# When would the empty framework open by itself?

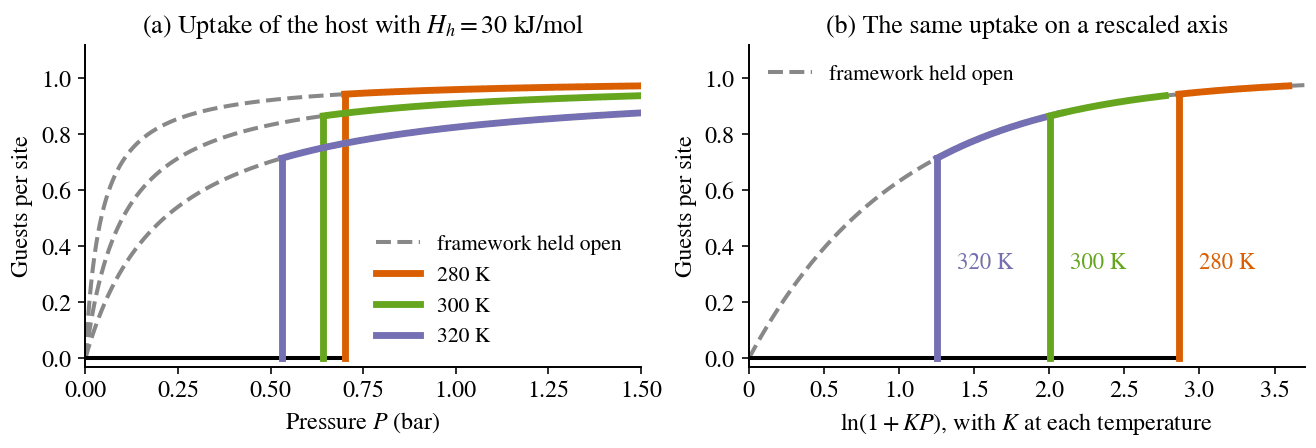

Some porous solids stay shut until enough gas surrounds them, then open and fill. The figure shows a simple equilibrium model of such a solid, not a particular material. Opening the empty framework takes in 30 kJ of heat per mole of adsorption sites ($H_h$), but also brings a gain in entropy. The net cost is not plotted, yet you can read it from panel (b).

The horizontal axis there combines the pressure $P$ with the binding strength $K$. It measures how much free energy the gas can offer each site, in units of the thermal energy $RT$. The vertical step marks where that offer just covers the cost of opening.

At 300 K, the green step stands at about 2.0. One unit of $RT$ is 2.5 kJ/mol, so opening costs about 5.0 kJ per mole of sites.

Now read the position of the violet step and multiply it by 2.66 kJ/mol, the value of $RT$ at 320 K. You should find that 20 K of warming has removed about a third of the cost.

In this model the cost falls in a straight line with temperature. Two more such reductions use up the rest, so near 360 K the framework would open with no gas at all.